**Adiabaticity factor for proton tunnelling (Georgievskii–Stuchebrukhov)**

**Statement**

A proton of mass m moves along x between two wells. The electron is in state 1 (donor) or state 2 (acceptor), with proton potentials U₁(x) and U₂(x). These cross at x = 0 at energy U_c, above the common level E of the two wells. The electronic coupling is written −V_el, with V_el > 0. The vibronic coupling V, half the splitting of the two resonant levels, is

V = κ Δ/2, κ = √(2πp) exp(p ln p − p) / Γ(p+1),

p = V_el² / (ħ |ΔF| v_t) = τ_p/τ_e.

Here Δ is the tunnelling splitting on the lower adiabatic surface, |ΔF| is the difference of the slopes of U₁ and U₂ at the crossing, and v_t = √(2(U_c − E)/m) is the tunnelling velocity. The times are τ_p = V_el/(|ΔF| v_t) for the proton and τ_e = ħ/V_el for the electron.

- p ≫ 1: κ → 1 and V → Δ/2 (hydrogen atom transfer, HAT).
- p ≪ 1: κ → √(2πp) and V → V_el S (nonadiabatic proton-coupled electron transfer, PCET), where S is the overlap of the two diabatic proton functions.

**Values for a model**

Take a model proton between two oxygen sites of a gate oxide, with the electron in one of two defect orbitals. The assumed parameters are U_c − E = 4 eV and |ΔF| = 5 eV/Å. They give v_t = 2.77 × 10⁴ m/s.

| V_el (eV) | τ_p (fs) | τ_e (fs) | p | κ |
|---|---|---|---|---|
| 0.01 | 0.00722 | 65.8 | 1.10 × 10⁻⁴ | 0.0262 |
| 0.1 | 0.0722 | 6.58 | 0.0110 | 0.249 |
| 0.5 | 0.361 | 1.32 | 0.274 | 0.776 |
| 1 | 0.722 | 0.658 | 1.10 | 0.929 |
| 2 | 1.44 | 0.329 | 4.39 | 0.981 |

The two times are equal at V* = √(ħ|ΔF|v_t) = 0.954 eV, where κ = √(2π)/e = 0.922. The derivation is of leading order in V*/(U_c − E) and V_el/(U_c − E). The first ratio is 0.239 here and the second reaches 0.500 in the last row, so the table evaluates the leading-order formula at finite values of both. Since Δ itself depends on V_el, the column κ is not proportional to V.

**Common starting point**

*Equations under the barrier.* Put f = |ΔF| and ħq = m v_t. Write the two-component function that decays from the donor well as Φ_L = exp(−qx) a(x). The Schrödinger equation, with a″ neglected beside 2q a′, becomes ħv_t a′ = −W a, where W is the potential matrix measured from U_c. Its mean slope gives both components the same factor, which cancels below. U₁ rises relative to U₂ with increasing x. With z = x √(f/(ħv_t)), what remains is

a₁′ = −(z/2) a₁ + √p a₂, a₂′ = √p a₁ + (z/2) a₂. (1)

Eliminating a₁ gives

a₂″ = (z²/4 + p + 1/2) a₂. (2)

*Coupling as a flux.* Let Φ_R be the corresponding function of the acceptor well. For weakly overlapping wells the Herring–Bardeen formula gives

V = (ħ²/2m) |Φ_L·Φ_R′ − Φ_L′·Φ_R|,

at any point under the barrier. Evaluate it at z = Z ≫ 1, √p. The products of the first components are smaller than those of the second by the order p/Z², and Φ_R,2 grows as exp(qx) while Φ_L,2 decays as exp(−qx). Hence V = ħv_t |Φ_L,2 Φ_R,2|.

The adiabatic calculation has the same Φ_R at Z and the same Φ_L at −Z. It differs in the amplitude carried from −Z to Z. Therefore

κ = V/(Δ/2) = T/T_ad, T = a₂(Z)/a₁(−Z), Z → ∞. (3)

*Adiabatic amplitude.* The lower eigenvalue of the scaled matrix is −√(z²/4 + p), so

T_ad = exp ∫ √(z²/4 + p) dz from −Z to Z → exp(Z²/2) Z^(2p) exp(p − p ln p). (4)

It remains to find T. The two derivations do this by different methods.

**Derivation 1: Laplace integral**

For p > 0 try

a₂ = exp(−z²/4) I(z), I(z) = ∫₀^∞ t^p exp(zt − t²/2) dt.

Equation (2) requires I″ − zI′ = (p+1) I. The left side is

∫₀^∞ t^(p+1) (t − z) exp(zt − t²/2) dt = −∫₀^∞ t^(p+1) (d/dt) exp(zt − t²/2) dt,

and integration by parts turns it into (p+1) I. The trial function is a solution.

*Left side.* At z = −Z small t dominates, and I → Γ(p+1) Z^(−p−1). Thus a₂ vanishes faster than a₁, as required for a proton coming from the donor well. The second of equations (1) gives √p a₁ = a₂′ − (z/2) a₂ → Z a₂, so

a₁(−Z) → Γ(p+1) Z^(−p) exp(−Z²/4)/√p.

*Right side.* At z = Z the integrand peaks near t = Z with a Gaussian of unit variance, and

a₂(Z) → √(2π) Z^p exp(Z²/4).

The quotient is

T = [√(2πp)/Γ(p+1)] Z^(2p) exp(Z²/2). (5)

Dividing (5) by (4) gives κ = √(2πp) exp(p ln p − p)/Γ(p+1).

**Derivation 2: oscillator spectrum**

Let u₋ solve (2) with u₋ → |z|^(−p−1) exp(−z²/4) at z → −∞, and let u₊(z) = u₋(−z). At z → +∞, u₋ → C(p) z^p exp(z²/4). The Wronskian u₊u₋′ − u₊′u₋, evaluated there, equals C(p).

*Dependence on p.* Differentiate (2) with respect to p and integrate over −L < z < L. The normalisation of u₋ and u₊ contributes −ln L at each end, so for L → ∞

d ln C/dp = ∫ G(z,z) dz − 2 ln L, G(z,z) = u₊u₋/C. (6)

G is the Green function of −d²/dz² + z²/4 + 1/2 + p. This is a harmonic oscillator operator with eigenvalues n + p, n = 1, 2, 3, … A further derivative removes the term in L:

d² ln C/dp² = −Tr G² = −Σ 1/(n+p)² = −d² ln Γ(p+1)/dp².

Hence C(p) = exp(α + βp)/Γ(p+1), with constants α and β.

*The constants.* Let g(z) be the integral of exp(−s²/2) over s from −∞ to z. Direct substitution in (2) confirms two solutions:

- p = 0: u₋ = exp(z²/4) g(z)
- p = 1: u₋ = exp(z²/4) [z g(z) + exp(−z²/2)]

Both have the prescribed form on the left. On the right g → √(2π), so C(0) = C(1) = √(2π). Since Γ(1) = Γ(2) = 1, it follows that exp α = √(2π) and β = 0:

C(p) = √(2π)/Γ(p+1).

*Assembly.* On the left, (1) gives a₁(−Z) → Z^(−p) exp(−Z²/4)/√p for a₂ = u₋. On the right, a₂(Z) → C(p) Z^p exp(Z²/4). Thus T = √p C(p) Z^(2p) exp(Z²/2), and division by (4) gives

κ = √p C(p) exp(p ln p − p) = √(2πp) exp(p ln p − p)/Γ(p+1).

**The two limits**

For p → ∞, Stirling's formula Γ(p+1) → √(2πp) exp(p ln p − p) gives κ → 1.

For p → 0, p ln p → 0 and Γ(p+1) → 1, so κ → √(2πp). To first order in V_el, Φ_L,1 and Φ_R,2 are the diabatic proton functions φ₁ and φ₂. Equations (1) and their counterpart for Φ_R then give

d(Φ_L,2 Φ_R,2)/dx = (V_el/ħv_t) φ₁φ₂.

Integration through the crossing yields V = V_el ∫ φ₁φ₂ dx = V_el S. The integrand is a Gaussian, proportional to exp(−z²/2), so the crossing region supplies the overlap.

p = τ_p/τ_e is varied in the plot of κ, which also shows the two limits √(2πp) and 1; no other parameter enters. The full κ follows √(2πp) at small p, then bends away and approaches 1 from below. At p = 1, where the two times are equal, κ is 0.922, while √(2πp) already gives 2.51.

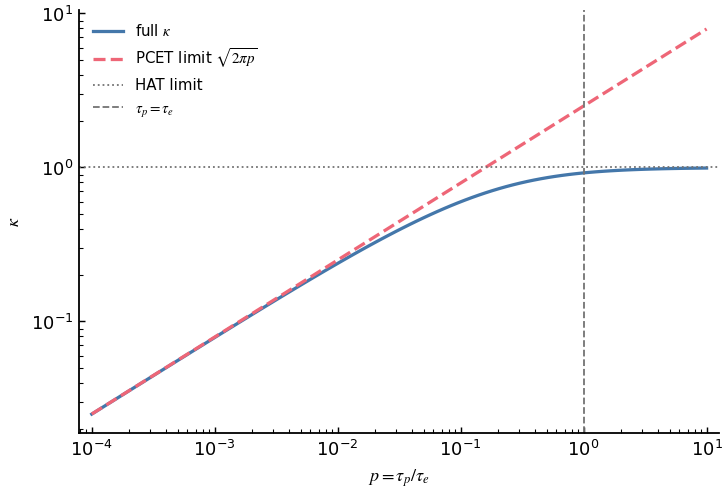

**What each route assumes**

Both routes assume:

- one proton coordinate, two electronic states and resonant levels in weakly overlapping wells;
- a constant V_el and linear diabatic potentials across the crossing region;
- a crossing under the barrier, with V_el and V* small compared with U_c − E, so that v_t is constant and a″ can be dropped;
- room under the barrier for matching points with Z ≫ 1, √p.

Derivation 1 assumes in addition p > 0 and uses the small-t and Gaussian asymptotics of one integral.

Derivation 2 assumes that C(p) is twice differentiable for p ≥ 0. It uses the oscillator spectrum, the trace of the squared Green function, and the solutions at p = 0 and p = 1.